# Appendix: The three-decibel loss at the edge of the free spectral range of an arrayed waveguide grating

## Model and conventions

An arrayed waveguide grating consists of an input star coupler, an array of $M\ge 2$ waveguide arms of increasing length, and an output star coupler that focuses the light of the arms onto a line of output ports. The results below rest on five premises.

1. The field is scalar and monochromatic, with time factor $e^{-2\pi i\nu t}$. The arms are lossless, uncoupled and free of reflections.
2. The arms carry labels $s=-(M-1)/2,\dots,(M-1)/2$ in unit steps. Arm $s$ has length $L_c+s\,\Delta L$. Its aperture is centred at $\xi=s$, where $\xi$ is the distance along the array aperture in units of the arm pitch $d$.
3. Each arm radiates the same element field $f(\xi-s)$. The function $f$ vanishes for $|\xi|>1/2$ and obeys $\int|f|^2d\xi=1$.
4. A star coupler is paraxial and acts as a lossless Fourier transformer. With slab index $n_\mathrm{slab}$, focal length $R$ and centre wavelength $\lambda_0=c/\nu_0$, it turns the aperture field $E(\xi)$ into the focal field

$$F(u)=\int E(\xi)\,e^{-iu\xi}\,d\xi,\qquad u=\frac{2\pi n_\mathrm{slab}\,d\,X}{\lambda_0R},\tag{1}$$

where $X$ is the distance from the axis along the focal line. The power is $\int|E|^2d\xi=\int|F|^2du/2\pi$.

5. The propagation constant of the arms is linear in frequency, $\beta=(2\pi/c)[n_e\nu_0+n_g(\nu-\nu_0)]$, with effective index $n_e$ and group index $n_g$. The element field, the port modes and the scale of $u$ keep their values at $\nu_0$.

An input on the axis excites arm $s$ with a real amplitude $a_s\ge0$. These amplitudes are normalised to $\sum_s a_s^2=1$, so that powers in Problems 1–6 are fractions of the power in the array. The array is called *symmetric* if $f(-\xi)=f(\xi)$ and $a_{-s}=a_s$.

The loss that belongs to a power fraction $x$ is $\Lambda(x)=-10\log_{10}x$ in decibels. The phrase "3 dB" stands for $\Lambda(1/2)$ = 3.01 dB.

## Problem 1. Phase step and free spectral range

The length increment is $\Delta L=m\lambda_0/n_e$ with a positive integer $m$. Find the phase step between neighbouring arms, the free spectral range, and the aperture field half a free spectral range from the centre.

**Solution.** Neighbouring arms differ in phase by $\beta\,\Delta L$. Premise 5 gives

$$\beta\,\Delta L=2\pi m+\psi,\qquad \psi=2\pi\,\frac{\nu-\nu_0}{\Delta\nu_F},\qquad \Delta\nu_F=\frac{c}{n_g\Delta L}=\frac{n_e\nu_0}{n_g m}.\tag{2}$$

The labels $s$ differ by integers, so the factor $e^{2\pi ims}$ is the same for all arms. Dropping it together with the common phase $\beta L_c$ leaves

$$E(\xi)=\sum_s a_s\,e^{is\psi}f(\xi-s).\tag{3}$$

The elements do not overlap, and this field therefore has unit power. Raising $\psi$ by $2\pi$ reproduces the field up to a common sign, so $\Delta\nu_F$ is the free spectral range. Its edges $\nu_0\pm\Delta\nu_F/2$ lie at $\psi=\pm\pi$. There neighbouring arms radiate in antiphase, and the steps $+\pi$ and $-\pi$ describe the same field up to that sign.

## Problem 2. Diffraction orders

Find the focal field, locate the diffraction orders, and write down the power in each.

**Solution.** The transform of $f(\xi-s)$ is $e^{-isu}$ times the transform of $f$. Inserting (3) into (1) gives

$$F(u)=G(u)\,S(u-\psi),\qquad G(u)=\int f(\xi)\,e^{-iu\xi}d\xi,\qquad S(v)=\sum_s a_s e^{-isv}.\tag{4}$$

We call $P(u)=|G(u)|^2$ the element pattern and $S$ the array factor. The element pattern stays fixed on the focal line, while the array factor moves with frequency.

The modulus $|S(v)|$ has period $2\pi$. Because $a_s\ge0$, it takes its largest value at the multiples of $2\pi$, where all terms are in phase. The array factor thus peaks at

$$u=\psi+2\pi p,\qquad p=0,\pm1,\pm2,\dots$$

At peak $p$ the net phase difference between neighbouring arms is $2\pi m+\psi-u=2\pi(m-p)$, so this peak is the diffraction order $m-p$. We assign to it the zone $|u-\psi-2\pi p|\le\pi$. These zones cover the focal line without overlap, and the power in zone $p$ is

$$\eta_p(\psi)=\int_{-\pi}^{\pi}P(\psi+2\pi p+v)\,W(v)\,dv,\qquad W(v)=\frac{|S(v)|^2}{2\pi}.\tag{5}$$

As the frequency crosses the free spectral range, the peak of the design order $m$, which has $p=0$, moves from $u=-\pi$ through the axis to $u=\pi$.

## Problem 3. A sum rule for the element pattern

Show that the element pattern, sampled at intervals of $2\pi$, sums to one, and that the order powers do the same. Find the order powers of a long, smoothly tapered array.

**Solution.** By (4), the numbers $G(u+2\pi p)$ are the Fourier coefficients of $f(\xi)e^{-iu\xi}$ on the cell $|\xi|\le1/2$. This function has unit norm, so Parseval's theorem for Fourier series gives, for every $u$,

$$\sum_{p=-\infty}^{\infty}P(u+2\pi p)=1.\tag{6}$$

The exponentials $e^{-isv}$ are orthogonal on $[-\pi,\pi]$, whence $\int_{-\pi}^{\pi}W\,dv=\sum_s a_s^2=1$. Summing (5) over $p$ and using (6) yields

$$\sum_p\eta_p(\psi)=1.\tag{7}$$

Each order power is thus an average of $P$ with the weight $W$. The same orthogonality measures the spread of that weight. With $a_s=0$ outside the array,

$$\int_{-\pi}^{\pi}(1-\cos v)\,W\,dv=1-\sum_s a_sa_{s+1}=\frac12\sum_s(a_{s+1}-a_s)^2 .$$

We define the *long-array limit* as a sequence of arrays for which this quantity tends to zero. The factor $1-\cos v$ is positive in the interval except at $v=0$, so the weight then concentrates at that point. Since $P$ is continuous and, by (6), at most one,

$$\eta_p(\psi)\to P(\psi+2\pi p).\tag{8}$$

An example is the cosine taper

$$a_s=\sqrt{2/M}\,\cos(s\delta),\qquad \delta=\pi/M.\tag{9}$$

It is normalised because $\sum_s\cos 2s\delta=0$. Each of its $M+1$ differences is at most $\delta\sqrt{2/M}$ in magnitude. The spread is therefore at most $\pi^2(M+1)/M^3$, which tends to zero as $M$ grows.

## Problem 4. Equal powers at the edge

Show that a symmetric array with any number of arms sends equal power into two neighbouring orders at $\psi=\pi$, and bound that power. What remains of the bound if the array is not symmetric?

**Solution.** An even $f$ has an even transform, so $P(-u)=P(u)$. Likewise $a_{-s}=a_s$ gives $W(-v)=W(v)$. The substitution $v\to-v$ in (5) then shows that

$$\eta_p(\psi)=\eta_{-p}(-\psi).$$

A second relation needs no symmetry. The integral (5) depends on $\psi$ and $p$ through the combination $\psi+2\pi p$, so

$$\eta_p(\psi-2\pi)=\eta_{p-1}(\psi).$$

At $\psi=\pi$ the two relations combine to

$$\eta_p(\pi)=\eta_{-p}(-\pi)=\eta_{-p-1}(\pi).$$

The orders pair off as $(0,-1)$, $(1,-2)$ and so on, and no order is its own partner. In particular the orders $m$ and $m+1$, at $u=\pi$ and $u=-\pi$, carry equal power. By (7), the orders with $p\ge0$ hold half of the total, and hence

$$\eta_0(\pi)=\eta_{-1}(\pi)=\frac12-\sum_{p\ge1}\eta_p(\pi)\le\frac12.\tag{10}$$

**Half a free spectral range from the centre, an output that collects one order of a symmetric array has a loss of at least 3 dB.** The pairing gives the same bound for every other order, and the first relation carries it over to $\psi=-\pi$. The proof used the evenness of $P$ and $W$ and no other feature of their shapes. The amount by which $\eta_0(\pi)$ falls short of one half is, by (10), the power in the zones $p\ge1$, which lie farther out on the same side of the axis.

Without symmetry, the second relation and (7) still give

$$\eta_0(\pi)+\eta_0(-\pi)=\eta_0(\pi)+\eta_{-1}(\pi)\le1.\tag{11}$$

The design order of any array therefore loses at least 3 dB at one of the two edges or at both.

## Problem 5. The bound for a single-mode port

A single-mode port receives the overlap of the focal field with its mode. Bound the received power at $\psi=\pi$ for a symmetric array, and state the condition on the mode under which the bound is one half.

**Solution.** The transform (1) preserves overlaps, so they can be evaluated at the array aperture. Let $b(\xi)$ be the port mode traced back to that aperture, with unit norm, and write $\langle b,E\rangle=\int b^*E\,d\xi$. The received fraction is $Q=|\langle b,E\rangle|^2$.

At $\psi=\pi$ the field (3) has definite parity. Using the evenness of $f$, then relabelling $s\to-s$, we find

$$E(-\xi)=\sum_s a_s e^{-is\pi}f(\xi-s)=\sigma E(\xi),\qquad \sigma=(-1)^{M-1},$$

because $e^{-2\pi is}=\sigma$ for every arm.

Let $b_r(\xi)=b(-\xi)$ be the mirror image of the mode and $\kappa=\langle b,b_r\rangle$. The substitution $\xi\to-\xi$ turns $\kappa$ into its complex conjugate, so $\kappa$ is real. The part of $b$ with parity $\sigma$ is $b_\sigma=(b+\sigma b_r)/2$, and its squared norm is $(1+\sigma\kappa)/2$. The rest of $b$ has the opposite parity and is orthogonal to $E$. The Cauchy–Schwarz inequality gives

$$Q=|\langle b_\sigma,E\rangle|^2\le\frac{1+\sigma\kappa}{2}.\tag{12}$$

A port whose mode is orthogonal to its own mirror image has $\kappa=0$ and receives at most one half. This includes every mode whose focal field is confined to the zone $0<u<2\pi$ of the design order, since the mirror image then lies in $-2\pi<u<0$.

The restriction on the mode cannot be dropped. The mode $b=E$ extends over the orders on both sides of the axis, has $\kappa=\sigma$, and receives $Q=1$.

## Problem 6. Edge loss and roll-off

Define the roll-off as the edge loss minus the centre loss,

$$\rho=\Lambda\big(\eta_0(\pi)\big)-\Lambda\big(\eta_0(0)\big).$$

In the long-array limit, evaluate these losses for a uniform element and for a half-cosine element that fills a fraction $\gamma\le1$ of the cell. Decide whether (10) can be attained, whether $\rho$ must reach 3 dB, and whether an asymmetric element can beat (10).

**Solution.** By (8), the centre and edge powers are $P(0)$ and $P(\pi)$. The uniform element, $f=1$ throughout the cell, has

$$G(u)=\frac{\sin(u/2)}{u/2},\qquad P(0)=1,\qquad P(\pi)=\frac{4}{\pi^2}.$$

The half-cosine element is $f=\sqrt{2/\gamma}\,\cos(\pi\xi/\gamma)$ for $|\xi|\le\gamma/2$ and zero elsewhere. Writing the cosine as two exponentials and integrating gives

$$G(u)=\sqrt{\frac{\gamma}{2}}\sum_\pm\frac{\sin[(\gamma u\pm\pi)/2]}{(\gamma u\pm\pi)/2}=\frac{2\sqrt{2\gamma}}{\pi}\,\frac{\cos(\gamma u/2)}{1-(\gamma u/\pi)^2},\tag{13}$$

with the value at $\gamma u=\pm\pi$ taken as a limit. It follows that

$$P(0)=\frac{8\gamma}{\pi^2},\qquad \rho=20\log_{10}\frac{1-\gamma^2}{\cos(\pi\gamma/2)}.\tag{14}$$

| Element | Centre loss (dB) | Edge loss (dB) | Roll-off (dB) |
|---|---|---|---|
| uniform | 0 | 3.92 | 3.92 |
| half-cosine, $\gamma=1$ | 0.91 | 3.01 | 2.10 |
| half-cosine, $\gamma=3/4$ | 2.16 | 3.32 | 1.16 |
| half-cosine, $\gamma=1/2$ | 3.92 | 4.43 | 0.51 |

For $\gamma=1$, (13) gives $P(\pi)=1/2$, so the bound is attained in this limit. Half-cosines of alternating sign that fill their cells join into one sinusoid of period 2 in $\xi$. That sinusoid is the sum of two plane waves with $u=\pm\pi$, which leaves no power for other orders.

The bound (10) concerns the loss relative to the power in the array. For the roll-off it implies

$$\rho\ge\Lambda(1/2)-\Lambda\big(\eta_0(0)\big).\tag{15}$$

A symmetric array that is lossless at the centre thus rolls off by at least 3 dB. An array with loss at the centre can roll off by less, as the three half-cosine rows show. By (14), $\rho$ tends to zero as $\gamma\to0$, while the centre loss grows without bound.

How does the loss grow between the centre and the edge of the free spectral range? The figure shows the loss of the design order in the long-array limit, $\Lambda(P(\psi))$, against the detuning $(\nu-\nu_0)/\Delta\nu_F=\psi/2\pi$ for the four elements of the table. A flatter curve starts from a higher centre loss, and at the edge none lies below 3.01 dB, a value that only the half-cosine with $\gamma=1$ attains there.

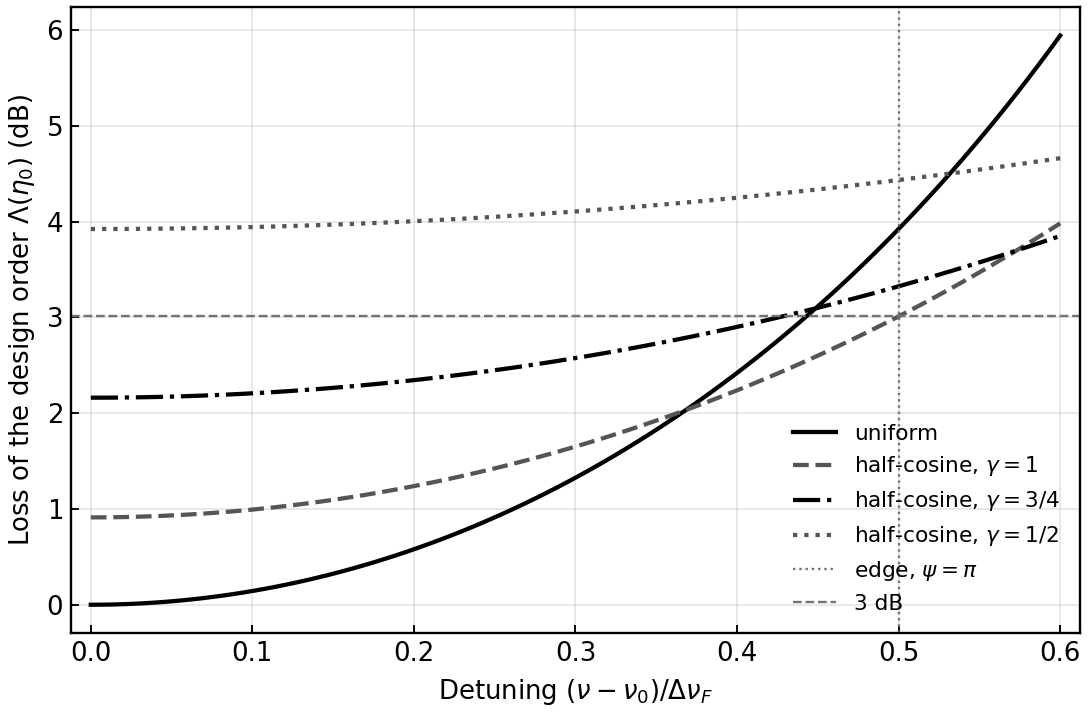

Finally, the asymmetric element $f=e^{i\pi\xi}$ has the pattern of the uniform element shifted by $\pi$. It gives $P(\pi)=1$ and $P(-\pi)=0$. One edge is then lossless and the other dark, in agreement with (11).

## Problem 7. Transmission from port to port

Let both star couplers be identical, and let $f$ be real and even, so that $G$ is real and even. Take the mode of a port at position $u$, traced to the array aperture, to be

$$b_u(\xi)=\sqrt{2/M}\,\cos(\delta\xi)\,e^{iu\xi}\quad\text{for }|\xi|\le M/2,$$

and zero elsewhere, with $\delta=\pi/M$. The sign of the input coordinate is chosen so that an input at $u$ illuminates the arms with $b_u$. Power that does not enter the arms is lost. Find the transmission from an input at $u_j$ to an output at $u_k$, as a fraction of the input power.

**Solution.** Two port modes have the overlap

$$\langle b_u,b_{u'}\rangle=\frac1M\int_{-M/2}^{M/2}(1+\cos2\delta\xi)\,e^{i(u'-u)\xi}d\xi .$$

It vanishes if $u'-u=2\pi n/M$ with an integer $|n|\ge2$. The mirror image of $b_\pi$ is $b_{-\pi}$, which corresponds to $|n|=M$. A port at the edge therefore has $\kappa=0$.

The mode $b_u$ is a sum of two plane waves with slopes $u\pm\delta$. Projecting it on the element of arm $s$ gives the amplitude

$$c_s(u)=\frac{G(u+\delta)\,e^{is(u+\delta)}+G(u-\delta)\,e^{is(u-\delta)}}{\sqrt{2M}}.\tag{16}$$

For an input on the axis, $c_s(0)=G(\delta)\,a_s$ with the taper (9). The array is then symmetric and takes up the fraction $P(\delta)$ of the input power.

Each arm adds the phase $s\psi$, and the output port projects the result on its own mode. The transmission amplitude is

$$t=\sum_s c_s(u_k)^*\,c_s(u_j)\,e^{is\psi}.$$

Introduce $G_j^\pm=G(u_j\pm\delta)$, the mismatch $\theta=\psi+u_j-u_k$, and the geometric sum

$$D(\theta)=\sum_s e^{is\theta}=\frac{\sin(M\theta/2)}{\sin(\theta/2)}.$$

Multiplying out the four terms gives

$$t=\frac{(G_j^+G_k^++G_j^-G_k^-)\,D(\theta)+G_j^+G_k^-\,D(\theta+2\delta)+G_j^-G_k^+\,D(\theta-2\delta)}{2M}.\tag{17}$$

For integer $n$, the sum $D(2\pi n/M)$ has modulus $M$ if $n$ is a multiple of $M$ and vanishes otherwise. The input is imaged on the output when $\theta$ is a multiple of $2\pi$. The last two terms of (17) then vanish, and

$$T_{jk}=|t|^2=\tfrac14\left(G_j^+G_k^++G_j^-G_k^-\right)^2.\tag{18}$$

For the input on the axis, $j=0$, this separates into an input factor and an output factor:

$$T_{0k}=P(\delta)\,Q(u_k),\qquad Q(u)=\tfrac14\big[G(u+\delta)+G(u-\delta)\big]^2.\tag{19}$$

Here $Q(u_k)$ is the fraction of the array power that the port receives, and (12) with $\kappa=0$ requires $Q(\pi)\le1/2$.

## Problem 8. Cyclic routing and its edge port

Give the device of Problem 7 an even number $N$ of inputs, outputs and frequency channels, placed at

$$u_k=\frac{2\pi k}{N},\qquad \nu_l=\nu_0+\frac{l\,\Delta\nu_F}{N},\qquad k,l=-\frac N2+1,\dots,\frac N2 .$$

Let $M=rN$ with an integer $r\ge2$. Show that the routing is cyclic, and bound the transmission of the paths that use the port $N/2$.

**Solution.** Neighbouring ports are $2\pi r/M$ apart, so all port modes on one side are mutually orthogonal. Channel $l$ has $\psi=2\pi l/N$, and the mismatch is

$$\theta=\frac{2\pi n}{M},\qquad n=r\,(l+j-k).$$

The numbers $n\pm1$ are not multiples of $r$, and hence not multiples of $M$. The last two terms of (17) therefore vanish at every channel frequency. The first term vanishes unless

$$k\equiv j+l\pmod N.\tag{20}$$

Channel $l$ thus goes from input $j$ to output $j+l$, counted modulo $N$, with the transmission (18). When one order moves past the last port, the neighbouring order takes over at the other end of the row.

The port $N/2$ lies at $u=\pi$. Applying the Cauchy–Schwarz inequality to the two products in (18) gives

$$T_{jk}\le H(u_j)\,H(u_k),\qquad H(u)=\tfrac12\big[P(u+\delta)+P(u-\delta)\big],$$

with equality for $j=k$. The sum rule (6) gives $H\le1$ for any port. At the edge, the evenness of $P$ turns the two terms of $H$ into samples that lie $2\pi$ apart, and (6) gives

$$H(\pi)=\tfrac12\big[P(\delta+\pi)+P(\delta-\pi)\big]\le\tfrac12 .$$

Consequently

$$T_{j,N/2}\le\tfrac12,\qquad T_{N/2,k}\le\tfrac12,\qquad T_{N/2,N/2}\le\tfrac14.\tag{21}$$

Every path that begins or ends at the edge port loses at least 3 dB. The path that uses the edge port on both sides loses at least 6.02 dB.

## Problem 9. A cyclic eight-channel silicon router

Design a router with $N=8$, a centre wavelength of 1550 nm and a channel spacing close to 200 GHz. The model of its silicon waveguides has these assumed parameters:

- indices $n_e$ = 2.4, $n_g$ = 4.2 and $n_\mathrm{slab}$ = 2.8;
- $M$ = 32 arms at a pitch $d$ = 2 µm;
- half-cosine elements of width $w$ = 1.8 µm;
- port modes as in Problem 7, at a port pitch $d_p$ = 5 µm.

Find the dimensions, the division of power at the edge of the free spectral range, and the channel losses. Then move the outputs and the channels by half a spacing and find the loss of the outermost output. All the results are those of this model.

**Solution.** *Dimensions.* Cyclic operation requires a free spectral range of eight channel spacings. For the target spacing, (2) gives $m$ = 69.08, and the nearest integer is $m$ = 69. Then $\Delta L$ = 44.56 µm and $\Delta\nu_F$ = 1601.8 GHz, so the channel spacing is 200.2 GHz.

The ports must be $2\pi/N$ apart in $u$. By (1) this fixes the focal length at

$$R=\frac{N\,n_\mathrm{slab}\,d\,d_p}{\lambda_0},$$

or 144.5 µm. The edge channel $l=4$ has the wavelength 1543.6 nm. Its photon energy, the highest of the eight, is 0.803 eV. This lies below the band gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), and the model takes the silicon as lossless.

*The two orders at the edge.* Feed the edge channel into the input on the axis. The orders 69 and 70 then lie at $u=\pi$ and $u=-\pi$, which are 20.0 µm to either side of the axis. Output 4 sits on the first of them, and no output sits on the second.

The fill factor is $\gamma=w/d$ = 0.90. The taper (9) has the array factor

$$S(v)=\frac{D(v+\delta)+D(v-\delta)}{\sqrt{2M}}.$$

Integrating (5) with this factor and the element (13) gives $\eta_0(\pi)$ = 0.494 and $\eta_{-1}(\pi)$ = 0.494. The two powers are equal, as (10) requires. All other orders together carry the remaining fraction 0.011 of the array power.

*Channel losses.* For the input on the axis, the input coupler has the loss $\Lambda(P(\delta))$ = 1.37 dB. By (20), channel $l$ leaves through output $k=l$. Equation (19) gives the following values.

| Output $k$ | $\nu-\nu_0$ (GHz) | $Q(u_k)$ | Output loss $\Lambda(Q)$ (dB) | Total loss $\Lambda(T_{0k})$ (dB) |
|---|---|---|---|---|
| 0 | 0 | 0.729 | 1.37 | 2.74 |
| ±1 | ±200.2 | 0.712 | 1.47 | 2.85 |
| ±2 | ±400.4 | 0.663 | 1.78 | 3.16 |
| ±3 | ±600.7 | 0.588 | 2.31 | 3.68 |
| 4 | 800.9 | 0.494 | 3.06 | 4.43 |

The output loss of the edge channel exceeds the 3 dB bound by 0.049 dB. No other symmetric element can lower that output loss by more than this amount. The roll-off from output 0 to output 4 is 1.69 dB, which is less than 3 dB because the centre channel already has an output loss of 1.37 dB.

The path from input 4 to output 4 carries channel $l=0$. By (18) its loss is 6.12 dB, compared with the bound of 6.02 dB from (21).

*Shifted outputs.* Keep the input on the axis and move the outputs and channels by half a spacing. The outermost outputs then lie at $u=\pm7\pi/8$, and their channels are $7/16$ of a free spectral range from the centre. Equation (19) gives $Q$ = 0.543, an output loss of 2.66 dB. This is below 3 dB and consistent with (10) and (12), whose premise $\psi=\pm\pi$ none of the shifted channels meets.

In the unshifted router, channel 4 meets that premise. The orders 69 and 70 carry equal power, output 4 sits on one of them, and its output loss is 3.06 dB.